Piezoresistance of a thermally stressed p-type Ge film on (001) and (111)

PROBLEM

A thin p-type Ge (001) film is bonded to a thick substrate and held at T = 300 K. The compiled elastic constants of Ge are C₁₁ = 129 GPa, C₁₂ = 48 GPa and C₄₄ = 67 GPa (Råsander 2015). Its compiled linear expansion coefficient is α_f = 5.7 ppm/K at 293 K (Kaye and Laby).

The following assumptions define a model, and all stresses and resistivity changes below are the model's.

• The film is free of stress at an assumed T₀ = 600 K and cools to T with a linear elastic response.
• The substrate does not bend and expands isotropically with an assumed α_s = 2.5 ppm/K. The expansion coefficients and elastic constants do not depend on temperature.
• The resistivity is linear in stress and has the cubic symmetry of the crystal, with assumed coefficients π₁₁ = −0.10 GPa⁻¹, π₁₂ = 0.04 GPa⁻¹ and π₄₄ = 1.00 GPa⁻¹ at T.
• Stress and current density are uniform, and the hole density does not depend on stress.

(a) Derive the longitudinal and transverse coefficients π_L and π_T for any in-plane channel direction on (001) and on (111).

(b) Find the stress and the resistivity change of the blanket (001) film.

(c) The film is etched into long, narrow stripes along [100] and [110]. Assume that each stripe keeps the mismatch strain along its length and that all other stress components vanish. Find the resistivity change for current along and across each stripe.

(d) Repeat (b) and (c) for a (111) film with the same parameters.

SOLUTION

Conventions

Indices 1, 2, 3 refer to the cubic axes, and tensile stress is positive. Let ρ₀ be the unstressed resistivity at T, and let rᵢⱼ = Δρᵢⱼ/ρ₀ be the relative change of the resistivity tensor. The coefficients are defined by

r₁₁ = π₁₁σ₁₁ + π₁₂(σ₂₂ + σ₃₃),  r₁₂ = π₄₄σ₁₂,  (1)

and by cyclic permutation of the indices. Three orthogonal unit vectors describe the channel: l along the current, t across it in the film plane, and n normal to the film. The resistivity of the channel is the field component along l divided by the current density, so

Δρ/ρ₀ = Σᵢⱼ lᵢ rᵢⱼ lⱼ.

With hole density p, elementary charge q and mobility μ, the resistivity is ρ = 1/(qpμ). At fixed p this gives Δμ/μ₀ = −Δρ/ρ₀ to first order in stress.

(a) The angular invariants

Define the anisotropy π_A = π₁₁ − π₁₂ − π₄₄, here −1.14 GPa⁻¹. Equation (1) then takes the form

rᵢⱼ = π₁₂(σ₁₁ + σ₂₂ + σ₃₃)δᵢⱼ + π₄₄σᵢⱼ + π_A σᵢᵢδᵢⱼ,

where δᵢⱼ is the Kronecker delta and repeated indices are not summed. A uniaxial stress σ along a unit vector s has components σᵢⱼ = σsᵢsⱼ. Inserting these and projecting on l gives

Δρ/ρ₀ = σ[π₁₂ + π₄₄(l·s)² + π_A Σᵢ lᵢ²sᵢ²].

The choices s = l and s = t define the two coefficients:

π_L = π₁₂ + π₄₄ + π_A Σᵢ lᵢ⁴,
π_T = π₁₂ + π_A Σᵢ lᵢ²tᵢ².  (2)

By linearity, normal stresses σ_L along l and σ_T along t together produce

Δρ/ρ₀ = π_Lσ_L + π_Tσ_T.  (3)

Because l, t and n are orthonormal, lᵢ² + tᵢ² + nᵢ² = 1 for each i. Adding the two lines of (2) and using Σᵢ lᵢ² = 1 therefore yields

π_L + π_T = π₁₁ + π₁₂ − π_A Σᵢ lᵢ²nᵢ².  (4)

On (001), n = (0, 0, 1) and l₃ = 0, so the last sum vanishes. For every in-plane direction,

π_L + π_T = π₁₁ + π₁₂.  (5)

For a channel at an angle φ from [100], l = (cos φ, sin φ, 0) and t = (−sin φ, cos φ, 0). Equation (2) becomes

π_L = π₁₁ − (π_A/2) sin²2φ,
π_T = π₁₂ + (π_A/2) sin²2φ.  (6)

Rotating the channel adds to one coefficient what it removes from the other. In GPa⁻¹:

Direction | π_L | π_T | Sum
[100], φ = 0 | -0.100 | 0.040 | -0.060
φ = 30° | 0.328 | -0.388 | -0.060
[110], φ = 45° | 0.470 | -0.530 | -0.060

On (111), each nᵢ² equals 1/3, so (4) gives

π_L + π_T = π₁₁ + π₁₂ − π_A/3 = (2π₁₁ + 4π₁₂ + π₄₄)/3.  (7)

An in-plane direction obeys l₁ + l₂ + l₃ = 0. Squaring this condition gives l₁l₂ + l₂l₃ + l₃l₁ = −1/2. Squaring again gives l₁²l₂² + l₂²l₃² + l₃²l₁² = 1/4, because the cross terms add up to 2l₁l₂l₃(l₁ + l₂ + l₃) = 0. Hence Σᵢ lᵢ⁴ = 1 − 2(1/4) = 1/2. Equation (2) now fixes π_L, and subtracting it from (7) fixes π_T:

π_L = (π₁₁ + π₁₂ + π₄₄)/2,
π_T = (π₁₁ + 5π₁₂ − π₄₄)/6.  (8)

On (111), each coefficient is separately independent of the channel direction.

(b) The blanket (001) film

On cooling, a free film would shrink more than the substrate. The bond therefore imposes a tensile elastic strain in every in-plane direction:

ε_m = (α_f − α_s)(T₀ − T) = 3.2 ppm/K × 300 K = 9.60 × 10⁻⁴.

Hooke's law for the tensor strain reads ε₁₁ = S₁₁σ₁₁ + S₁₂(σ₂₂ + σ₃₃) and ε₁₂ = (S₄₄/2)σ₁₂. Inverting the cubic stiffness matrix gives the compliances

S₁₁ = (C₁₁ + C₁₂)/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] = 0.00971 GPa⁻¹,
S₁₂ = −C₁₂/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)] = −0.00263 GPa⁻¹,
S₄₄ = 1/C₄₄ = 0.0149 GPa⁻¹.

Hooke's law has the form of (1). Equations (2) to (8) thus also give the strain along l, with coefficients S_L and S_T obtained by replacing π₁₁, π₁₂, π₄₄ with S₁₁, S₁₂, S₄₄/2.

The free surface carries no traction, so the stress lies in the film plane. An equal biaxial stress σ_L = σ_T = σ_b produces the strain (S_L + S_T)σ_b along l. By (5) and (7) this strain is the same in all in-plane directions on either surface, as the substrate requires. Thus σ_b = Mε_m, with the biaxial modulus M = 1/(S_L + S_T). On (001),

M = 1/(S₁₁ + S₁₂) = 141 GPa,
σ_b = 141 GPa × 9.60 × 10⁻⁴ = 0.136 GPa.

Equations (3) and (5) give

Δρ/ρ₀ = (π₁₁ + π₁₂)σ_b = −0.0600 GPa⁻¹ × 0.136 GPa = −0.81 %.

The hole mobility rises by 0.81 % for every channel direction, and π₄₄ drops out. In a [110] channel the longitudinal stress contributes 6.37 % to Δρ/ρ₀ and the transverse stress contributes −7.19 %. By (3), the two contributions cancel at σ_T/σ_L = −π_L/π_T = 0.887. Below that ratio, tension along this channel lowers the mobility.

(c) Stripes on (001)

A stripe carries the uniaxial stress σ = Eε_m, where E = 1/S_L is Young's modulus along its length. The elastic form of (6) gives

[100]: E = 1/S₁₁ = 103 GPa, σ = 0.0988 GPa,
[110]: E = 2/(S₁₁ + S₁₂ + S₄₄/2) = 138 GPa, σ = 0.132 GPa.

Current along the stripe sees Δρ/ρ₀ = π_Lσ. Since π_T in (2) is symmetric in l and t, current across the stripe sees π_Tσ.

Stripe | Δρ/ρ₀ along | Δρ/ρ₀ across
[100] | −0.988 % | 0.395 %
[110] | 6.21 % | −7.00 %

In each row, the sum of the two changes divided by the stripe's stress is −0.0600 GPa⁻¹, as (5) requires. For current along [110], releasing the transverse stress turns the blanket film's mobility gain of 0.81 % into a first-order loss of 6.21 %.

(d) The (111) film

Equation (8) gives π_L = 0.470 GPa⁻¹ and π_T = −0.150 GPa⁻¹. The elastic form of (7) gives

M = 6/(4S₁₁ + 8S₁₂ + S₄₄) = 183 GPa,
σ_b = Mε_m = 0.176 GPa.

For every channel direction in the blanket film,

Δρ/ρ₀ = (π_L + π_T)σ_b = 0.320 GPa⁻¹ × 0.176 GPa = 5.64 %.

This change is opposite in sign to that on (001) and larger in magnitude, because the sum (7) contains the term π₄₄/3.

By the elastic form of (8), a stripe of any in-plane direction has E = 2/(S₁₁ + S₁₂ + S₄₄/2) and carries σ = 0.132 GPa. Its resistivity changes by 6.21 % for current along it and by −1.98 % for current across it. In this model, rotating a stripe from [100] to [110] on (001) reverses the sign of its lengthwise mobility change, whereas rotating a stripe on (111) leaves both the lengthwise and the crosswise change unaltered.

Stripes on (001) and on (111) are compared in the figure, which shows Δρ/ρ₀ for current along and across the stripe at the same mismatch strain ε_m = 9.60 × 10⁻⁴, with the stripe angle φ measured from [100] on (001) and from any in-plane direction on (111). The (111) values do not depend on φ, while the (001) curves, which follow from (6) and its elastic form, both change sign and are largest in magnitude along [110]. There the lengthwise change just reaches the (111) value of 6.21 %, but the crosswise change is −7.00 %, against −1.98 % on (111).

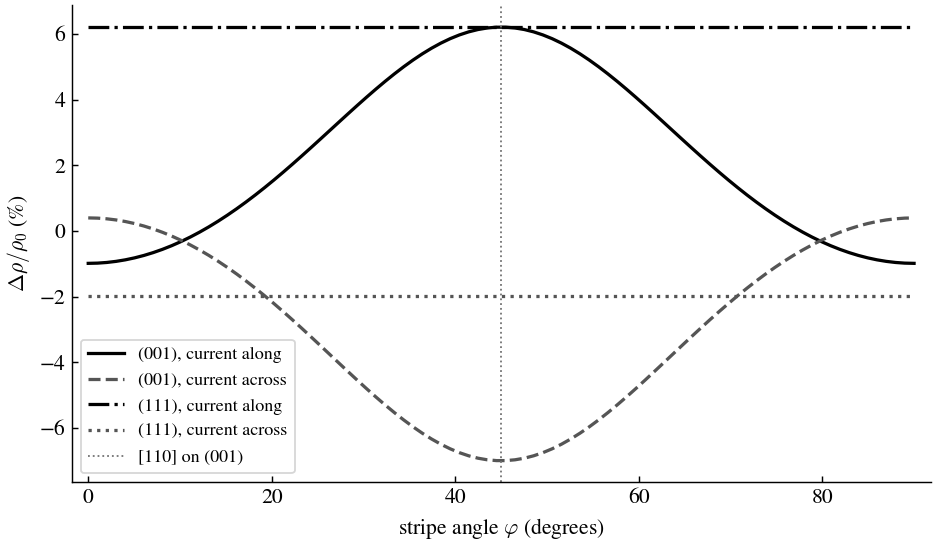

